**Fast Frenkel recombination: comments on a two-line result**

The result. Silicon interstitials (concentration CI) and vacancies (CV) annihilate in pairs and are created in pairs. With d = CI − CV, P = CI\* CV\* (the star marks equilibrium) and s = √(d² + 4P), completed recombination leaves

CI = (d + s)/2,  CV = (−d + s)/2.

Premises: both concentrations count all charge states, and the net pair loss per volume and time is R = k(CI CV − P), with k > 0 and P > 0 constant during recombination.

**At “d is conserved”.** Each event changes CI and CV by the same amount. With fluxes JI, JV and unpaired sources gI, gV,

∂CI/∂t = −∇·JI + gI − R
∂CV/∂t = −∇·JV + gV − R

and the difference is ∂d/∂t = −∇·(JI − JV) + gI − gV. R has dropped out, whatever the size of k. Recombination therefore conserves d, while transport and an oxidising surface that injects interstitials can change it.

**At “the product becomes P”.** Conservation alone does not give this. The smallest model that does is one well-mixed, closed cell with two species and one reaction. Put x = CI, so CV = x − d. Then

dx/dt = −k(x² − dx − P) = −k(x − x₊)(x − x₋),  x± = (d ± s)/2.

Define u = (x − x₊)/(x − x₋). Differentiation gives du/dt = −k s u, so

u(t) = u(0) exp(−k s t),  x(t) = (x₊ − x₋u)/(1 − u).

Because P > 0, s exceeds |d| and x₋ < 0 < x₊. Any start with x ≥ 0 has u(0) < 1, so the denominator stays positive and x(t) → x₊. The product rule is the end point of the kinetics.

**At “take the positive root”.** The rejected root has a meaning. Since x₊ + x₋ = d, the final vacancy concentration is x₊ − d = −x₋. One quadratic supplies both concentrations, and s is their final sum.

**At “fast”.** The decay rate of u is k s, so “fast” means k s h ≫ 1, where h is the shortest time over which transport or sources would appreciably change either CI or CV. The end point does not contain k.

**Numbers for the cell.** Take a model silicon cell at 1100 °C with assumed CI\* = 2 × 10¹⁴ cm⁻³ and CV\* = 3 × 10¹⁴ cm⁻³. The oxidising surface injects an assumed 6 × 10¹⁴ cm⁻³ of interstitials in one burst, after which the cell is closed.

| Quantity | After the burst | After recombination |
|---|---|---|
| CI (cm⁻³) | 8.00 × 10¹⁴ | 6.00 × 10¹⁴ |
| CV (cm⁻³) | 3.00 × 10¹⁴ | 1.00 × 10¹⁴ |
| d (cm⁻³) | 5.00 × 10¹⁴ | 5.00 × 10¹⁴ |
| CI CV / P | 4 | 1 |

Recombination removes 2.00 × 10¹⁴ cm⁻³ of each species. The final ratios are CI/CI\* = 3 and CV/CV\* = 0.333, reciprocals of each other as the product rule requires.

d is varied in the plot of the final CI and CV, with P held at the cell's value of 6.00 × 10²⁸ cm⁻⁶. The curves cross at d = 0, where both concentrations equal √P = 2.45 × 10¹⁴ cm⁻³. On the logarithmic scale they are mirror images about this level, because their product stays at P: as one species rises with the imbalance, the other falls but never reaches zero.

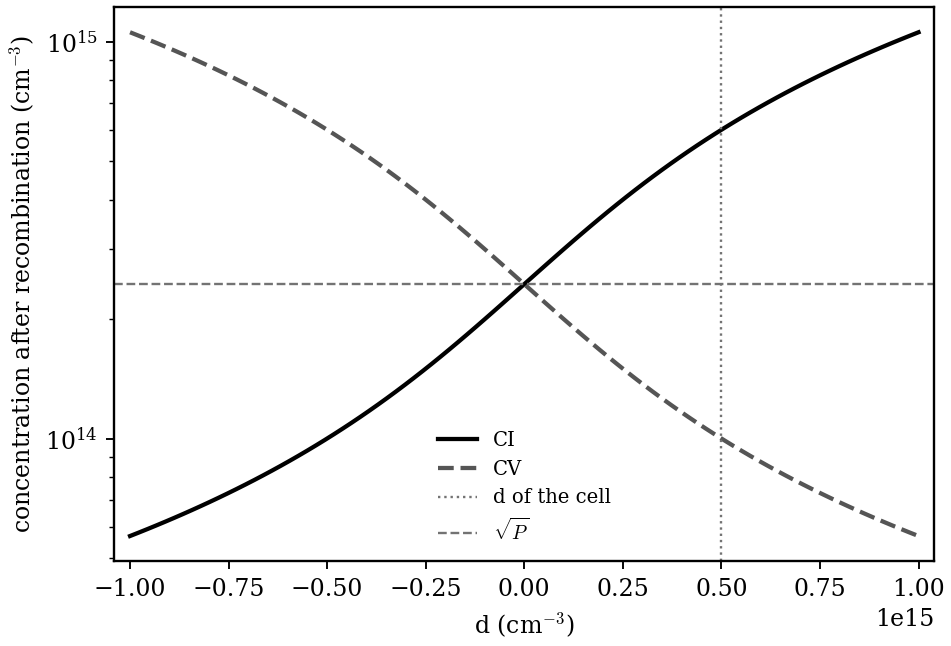

**At “a stiff solver finds the same state”.** Backward Euler does so in the limit of a large step. One backward Euler step of length h, with q = k h and starting values CI0, CV0, solves

q x² + (1 − q d)x − (CI0 + qP) = 0.

The product of the roots is negative, so one root x₁ is positive. At x = d the left side is −CV0 − qP < 0, so x₁ > d and the vacancy concentration is positive too. Rearranged, the step reads

x₁ − x₊ = (CI0 − x₊)/[1 + q(x₁ − x₋)].

The error thus tends to (CI0 − x₊)/(k s h) for large h, whereas the kinetic solution approaches x₊ exponentially. With an assumed k = 10⁻¹¹ cm³/s and h = 1 ms, k s h = 7. The remaining excess of CI over x₊ is 1.42 × 10¹¹ cm⁻³ from the kinetics and 2.43 × 10¹³ cm⁻³ from the Euler step.

**At “CV = (−d + s)/2”.** For d > 0 this subtracts two positive numbers. A small relative error ε in s becomes a relative error ε s/(s − d) in CV. The factor is 3.50 in the cell and grows as d²/(2P) when d² ≫ P. Since (s − d)(s + d) = 4P, the equivalent form

CV = 2P/(d + s)

has the error factor s/(s + d) in magnitude, which is below one. For d < 0, use CI = 2P/(s − d) and CV = (s − d)/2.

**Cell and general statement compared.** The cell's limit reproduces both formulas for every real d and every P > 0. In a wafer with transport, the same algebra holds at each point with the local d(r, t), provided recombination is much faster than the changes that transport and sources make in either concentration. The difference equation then moves d, and the quadratic divides it into CI and CV.